## Margin comments on the mean clearing time

**At "uniformly contaminated".** A rinser of constant volume $V$ and steady throughput $Q$ holds a passive, non-adsorbing solute at concentration $c_0$. Clean water enters from $t=0$ and eventually removes all of it. Solute leaves through the outlet alone, carried by the flow. Let $E(t)$ be the residence-time density, with mean $\tau$ and finite variance $\sigma^2$. By linearity, the flow-averaged outlet concentration divided by $c_0$ is one minus the step response: $W(t)=\int_t^\infty E\,dt'$.

**At "remaining mass fraction".** This fraction $m$ obeys $\dot m=-(Q/V)W$. Since $m$ falls from 1 to 0 and $\int_0^\infty W\,dt=\tau$, we have $\tau=V/Q$. The initial solute therefore has the exit-time density $W/\tau$. Integrating by parts twice gives its mean, the clearing time:

$$T=\int_0^\infty m\,dt=\frac1\tau\int_0^\infty tW\,dt=\frac1{2\tau}\int_0^\infty t^2E\,dt=\frac\tau2\left(1+\frac{\sigma^2}{\tau^2}\right).$$

Plug flow ($\sigma=0$) gives the minimum, $\tau/2$. A perfectly mixed tank ($m=e^{-t/\tau}$, $\sigma=\tau$) gives $\tau$.

**At "axial dispersion".** Model a channel of length $L$ by $\partial_tc=K\partial_x^2c-U\partial_xc$, with mean velocity $U=L/\tau$ and dispersion coefficient $K$. Put $P=UL/K$, $\xi=x/L$ and $\theta=\int_0^\infty c\,dt/(c_0\tau)$. Time integration gives $\theta''/P-\theta'=-1$, with the Danckwerts conditions $\theta(0)=\theta'(0)/P$ and $\theta'(1)=0$. Hence

$$\theta=\xi+\frac{1-e^{P(\xi-1)}}{P}.$$

Because $T/\tau=\int_0^1\theta\,d\xi$,

$$s\equiv\frac{\sigma^2}{\tau^2}=\frac{2T}{\tau}-1=\frac2P-\frac{2(1-e^{-P})}{P^2}.$$

The last expression equals $2\int_0^1(1-u)e^{-Pu}\,du$, which decreases monotonically from 1 to 0. Any $T$ between $\tau/2$ and $\tau$ thus fixes one $P$.

**At "the data".** These readings are made for the exercise. Laminar flow passes between wide parallel plates with $L=$ 100 mm and gap $h=$ 0.2 mm, both taken as error-free. Separate measurements, with independent standard errors, give:

- from $V/Q$: $\tau=$ 50.00 ± 0.02 s;
- from the integrated inventory: $T=$ 25.22 ± 0.01 s.

What are $K$ and the molecular diffusivity $D$?

**At "inversion".** The readings yield $s=$ 0.0088, then $P=$ 226 and $K=L^2/(\tau P)=$ 8.8 × 10⁻⁷ m²/s. Assume transverse mixing fast compared with $\tau$, so that the Taylor–Aris law for plane Poiseuille flow applies:

$$K=D+\frac BD,\qquad B=\frac{U^2h^2}{210}.$$

Two roots fit the data. Assuming that shear dominates, $D<\sqrt B$, selects

$$D=\frac{2B}{K+\sqrt{K^2-4B}},$$

or 8.6 × 10⁻¹⁰ m²/s. The slowest symmetric transverse mode then decays in $h^2/(4\pi^2D)=$ 1.2 s, less than $\tau/20$, consistent with the mixing premise.

**At "errors".** To first order, $ds=(1+s)(d\ln T-d\ln\tau)$. Define the amplification

$$A=\frac{1+s}{P\,|ds/dP|},$$

here 115. Then

$$d\ln P=-A\,(d\ln T-d\ln\tau),\qquad d\ln K=A\,d\ln T-(A+1)\,d\ln\tau.$$

With $f=D/K$ and $B\propto\tau^{-2}$, the Taylor–Aris law gives $d\ln K=-(1-2f)\,d\ln D-2(1-f)\,d\ln\tau$. Eliminating $d\ln K$ and adding the independent errors in quadrature,

$$\frac{\delta D}{D}=\frac{1}{1-2f}\sqrt{A^2\left(\frac{\delta T}{T}\right)^2+(A-1+2f)^2\left(\frac{\delta\tau}{\tau}\right)^2}.$$

Timing errors of about 0.04 % become 6.5 % in $K$ and 6.5 % in $D$, so that $\delta D=$ 6 × 10⁻¹¹ m²/s.

As $P\to\infty$, $A/P\to1/2$. In this limit of weak dispersion the amplification grows without bound, because $K$ is inferred from the vanishing excess $T-\tau/2=s\tau/2$. For the present readings this excess is 0.22 s.

A single minimum, near $P=$ 4, marks where the clearing time fixes $P$ best: the amplification $A$, plotted against $P$, its only parameter, rises toward both the mixed tank on the left and plug flow on the right. The present readings, at $P=$ 226 and $A=$ 115, lie far up the right branch, where the curve has nearly merged with its asymptote $P/2$.

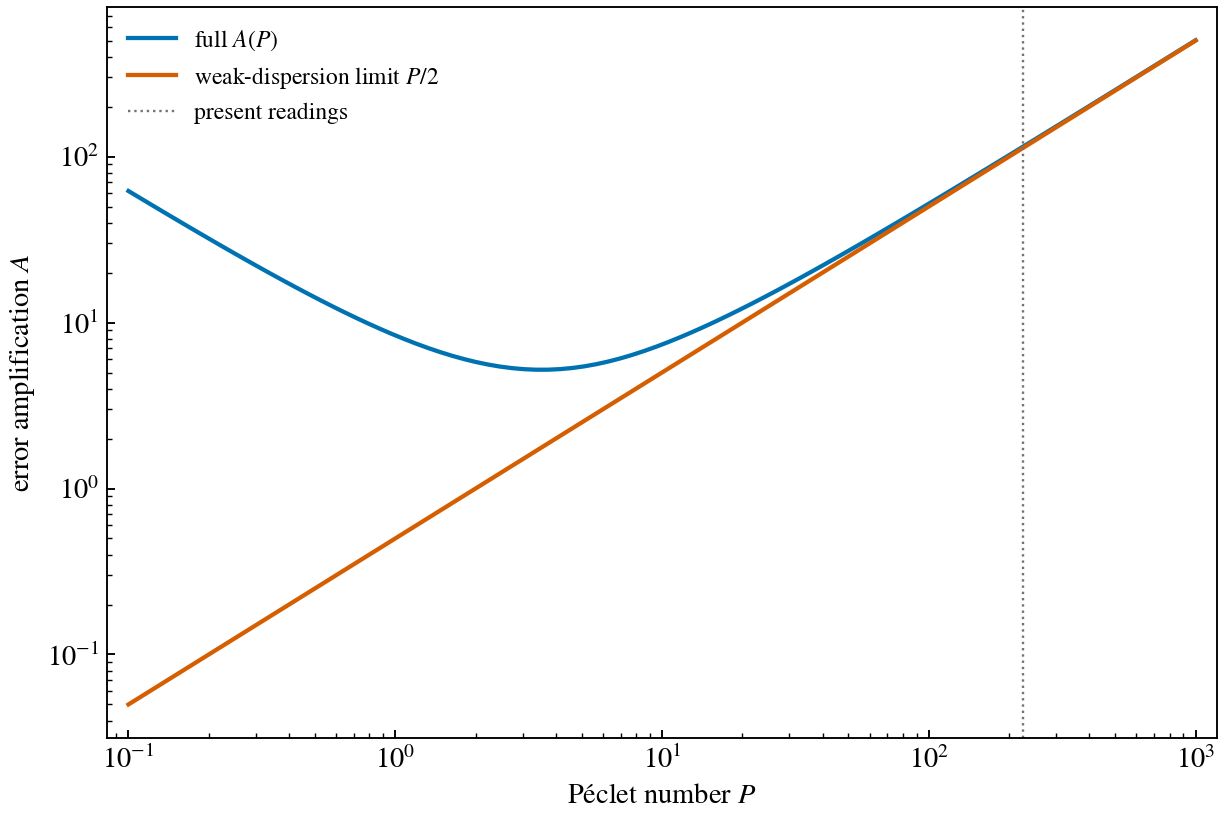

